Transmuting silicon into germanium: the slope and curvature of the free energy

LECTURER: Take N classical atoms in a fixed periodic cell at temperature T. U₀(R) is the Stillinger-Weber energy with silicon parameters, and U₁(R) has the same form with germanium parameters. R stands for the 3N coordinates divided by the cell edges, each running from 0 to 1. A path U_λ(R) joins U₀ at λ = 0 to U₁ at λ = 1. With β = 1/kT, define

Z(λ) = ∫ dR exp(−βU_λ),  A(λ) = −kT ln Z(λ).

A prime means ∂/∂λ at fixed R, and ⟨…⟩_λ is the average with density ρ_λ = exp(−βU_λ)/Z(λ). The claims are:

(1) A′(λ) = ⟨U′⟩_λ, so ΔA = A(1) − A(0) = ∫₀¹ ⟨U′⟩_λ dλ.
(2) A″(λ) = ⟨U″⟩_λ − Var_λ(U′)/kT.
(3) For linear coupling, U_λ = (1−λ)U₀ + λU₁, the integrand ⟨U′⟩_λ never increases with λ, and A(λ) is concave.

STUDENT: Before you differentiate anything: atoms can overlap, and the energies diverge there. Why are these averages finite?

LECTURER: The pair term is

v(r) = εa[b(σ/r)⁴ − 1] exp(1/(r/σ − c)) for r < cσ, and zero beyond,

with ε, σ, a, b and c positive. The three-body terms are non-negative and bounded. Let S be the sum of (ℓ/r)⁴ over all pairs in range, periodic images included, with ℓ a fixed length. Both end states repel as r⁻⁴ at short distance. For linear coupling there are therefore positive constants g and C, the same for all λ from 0 to 1, with

U_λ ≥ gS − C and |U₁ − U₀| ≤ C(1 + S).

Any power of |U₁ − U₀| times exp(−βU_λ) is then at most a constant times a power of (1 + S) times exp(−βgS). That product is bounded, and R fills a unit cube, so every moment is finite. By dominated convergence, λ-derivatives may pass through the integrals; at λ = 0 and 1 they are one-sided.

For a nonlinear path I assume that U′ and U″ exist, are continuous in λ, and obey |U′|, |U″| ≤ C(1 + S), with the same kind of lower bound on U_λ.

FIRST DERIVATION: DIFFERENTIATE THE PARTITION FUNCTION

STUDENT: Then differentiate.

LECTURER: Once:

Z′ = −β ∫ dR U′ exp(−βU_λ) = −βZ⟨U′⟩.

Hence A′ = −kT Z′/Z = ⟨U′⟩. This is continuous in λ, and integrating it from 0 to 1 gives claim (1). Twice:

Z″ = ∫ dR [β²(U′)² − βU″] exp(−βU_λ),
Z″/Z = β²⟨(U′)²⟩ − β⟨U″⟩.

Now differentiate the logarithm twice:

A″ = −kT [Z″/Z − (Z′/Z)²]
 = −kT [β²⟨(U′)²⟩ − β⟨U″⟩ − β²⟨U′⟩²]
 = ⟨U″⟩ − β[⟨(U′)²⟩ − ⟨U′⟩²].

The last bracket is the variance, which proves claim (2). For linear coupling U′ = U₁ − U₀ = W does not depend on λ, so U″ = 0 and A″ = −Var(W)/kT ≤ 0. That is claim (3).

STUDENT: That looks like bookkeeping. Why should the mean of W fall?

SECOND DERIVATION: MINIMISE A FREE-ENERGY FUNCTIONAL

LECTURER: A variational argument shows it without a second derivative. For any normalised density ρ(R) with finite mean energy and finite ∫ρ ln ρ, define

F_λ[ρ] = ∫ dR ρU_λ + kT ∫ dR ρ ln ρ.

The definition of ρ_λ gives U_λ = A(λ) − kT ln ρ_λ. Insert this:

F_λ[ρ] = A(λ) + kT ∫ dR ρ ln(ρ/ρ_λ).

Since ln x ≤ x − 1, setting x = ρ_λ/ρ where ρ > 0 gives

∫ dR ρ ln(ρ/ρ_λ) ≥ ∫ dR (ρ − ρ_λ) ≥ 0,

with both integrals over the region where ρ > 0. There ρ integrates to 1 and ρ_λ to at most 1. So F_λ[ρ] ≥ A(λ), with equality at ρ = ρ_λ.

STUDENT: You have one inequality at one λ. I want a slope.

LECTURER: Take μ > λ and use each equilibrium density as a trial density for the other state:

A(μ) ≤ F_μ[ρ_λ] = A(λ) + ⟨U_μ − U_λ⟩_λ,
A(λ) ≤ F_λ[ρ_μ] = A(μ) − ⟨U_μ − U_λ⟩_μ.

Together,

⟨U_μ − U_λ⟩_μ ≤ A(μ) − A(λ) ≤ ⟨U_μ − U_λ⟩_λ.

Divide by μ − λ and let the two points merge, from either side. Both bounds tend to ⟨U′⟩_λ, so A′ = ⟨U′⟩_λ, and integration gives claim (1) again.

For linear coupling U_μ − U_λ = (μ − λ)W, and the same line reads

⟨W⟩_μ ≤ [A(μ) − A(λ)]/(μ − λ) ≤ ⟨W⟩_λ.

The mean falls or stays level as λ grows. A function whose slope never increases is concave, so claim (3) follows. In words, the density at μ is the one that minimises the free energy there, and it can do so only by giving W a mean no larger than before.

STUDENT: And the variance? You have not earned that yet.

LECTURER: Differentiate the minimum condition U_λ + kT ln ρ_λ = A(λ) at fixed R:

U′ + kT ρ′/ρ = A′ = ⟨U′⟩, so ρ′ = −βρ(U′ − ⟨U′⟩).

Then

A″ = d/dλ ∫ dR ρU′ = ∫ dR ρU″ + ∫ dR ρ′U′
 = ⟨U″⟩ − β[⟨(U′)²⟩ − ⟨U′⟩²].

This is claim (2), obtained from the response of the minimising density.

A BOND AS A TEST

STUDENT: Show me numbers in which a wrong sign would be visible.

LECTURER: Use a model with one coordinate, a bond length r confined between assumed limits of 2 Å and 3 Å, and keep v(r) alone. The assumed shape parameters are a = 7, b = 0.6 and c = 1.8. The assumed end states are ε = 2.2 eV, σ = 2.1 Å at λ = 0 and ε = 1.9 eV, σ = 2.2 Å at λ = 1. With linear coupling at 1000 K:

λ = 0: ⟨W⟩ = 0.3451 eV
λ = ½: ⟨W⟩ = 0.2890 eV
λ = 1: ⟨W⟩ = 0.2279 eV

The integral of ⟨W⟩ over λ, by five-point Gauss-Legendre quadrature, is 0.2882 eV, and −kT ln[Z(1)/Z(0)] is 0.2882 eV. The value lies between the two end averages, as the inequality demands with λ = 0 and μ = 1. At λ = ½ the variance formula gives a slope d⟨W⟩/dλ of −0.117 eV. These are results of the model bond.

The mean ⟨W⟩_λ starts above the constant ΔA and ends below it, falling all the way. Both are plotted for the model bond with linear coupling at 1000 K, with the bond limits, shape parameters and end states held at the values above. Since ΔA is the integral of ⟨W⟩_λ from 0 to 1, the areas between the curve and the level line on either side of their crossing are equal.

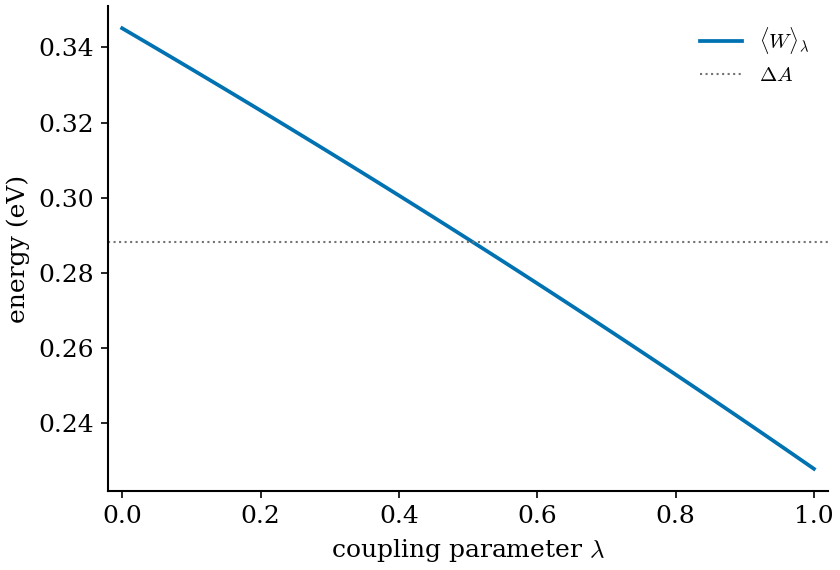

MASSES AND NONLINEAR PATHS

STUDENT: Germanium is heavier than silicon. Where did the mass go?

LECTURER: A(λ) is the configurational part. The classical momentum integral adds −(3/2)kT ln m per atom, up to a constant independent of m. With masses of 28.085 amu and 72.630 amu, the transmutation adds

−(3/2)kT ln(m_Ge/m_Si) = −0.123 eV per atom at 1000 K.

STUDENT: So I interpolate the mass linearly too, and everything stays concave?

LECTURER: No. With m(λ) = (1−λ)m_Si + λm_Ge, the kinetic energy p²/2m(λ) is not linear in λ. The second derivative of −(3/2)kT ln m(λ) is

+(3/2)kT (m′/m)² > 0,

so this part is convex. Claim (2) agrees once momenta join the integration variables. For each momentum component, ⟨p²⟩ = mkT and Var(p²) = 2(mkT)². The mean second derivative of p²/2m is then kT(m′/m)², and the variance term subtracts half of it. Three components give the stated result. If you interpolate 1/m linearly instead, the kinetic energy is linear in λ and its contribution, (3/2)kT ln(1/m), is concave. The endpoint difference is the same.

STUDENT: And if I interpolate ε and σ rather than the energies?

LECTURER: U_λ then contains products and powers of the interpolated parameters, so U″ need not vanish. Claims (1) and (2) hold under the stated bounds, but the variance alone no longer fixes the sign of A″.

WHAT EACH ROUTE ASSUMES

STUDENT: Which assumptions belong to which route?

LECTURER: Both assume classical statistics, fixed T, fixed cell, fixed N, and averages over the full equilibrium density at each λ.

The first route assumes that Z is finite and positive and that it can be differentiated twice under the integral. Its proof of concavity passes through A″.

The second route assumes that Z is finite and positive, so that the minimising density exists, and that the mean energies in the trial inequalities are finite. For linear coupling, that already proves that ⟨W⟩_λ never increases. The slope formula needs in addition the convergence of both bounds as μ and λ merge. The variance formula needs one derivative under the integral for ⟨U′⟩_λ.

The bounds on the Stillinger-Weber energy supply all of this for linear coupling. For a nonlinear path, the assumed bounds on U_λ, U′ and U″ do so.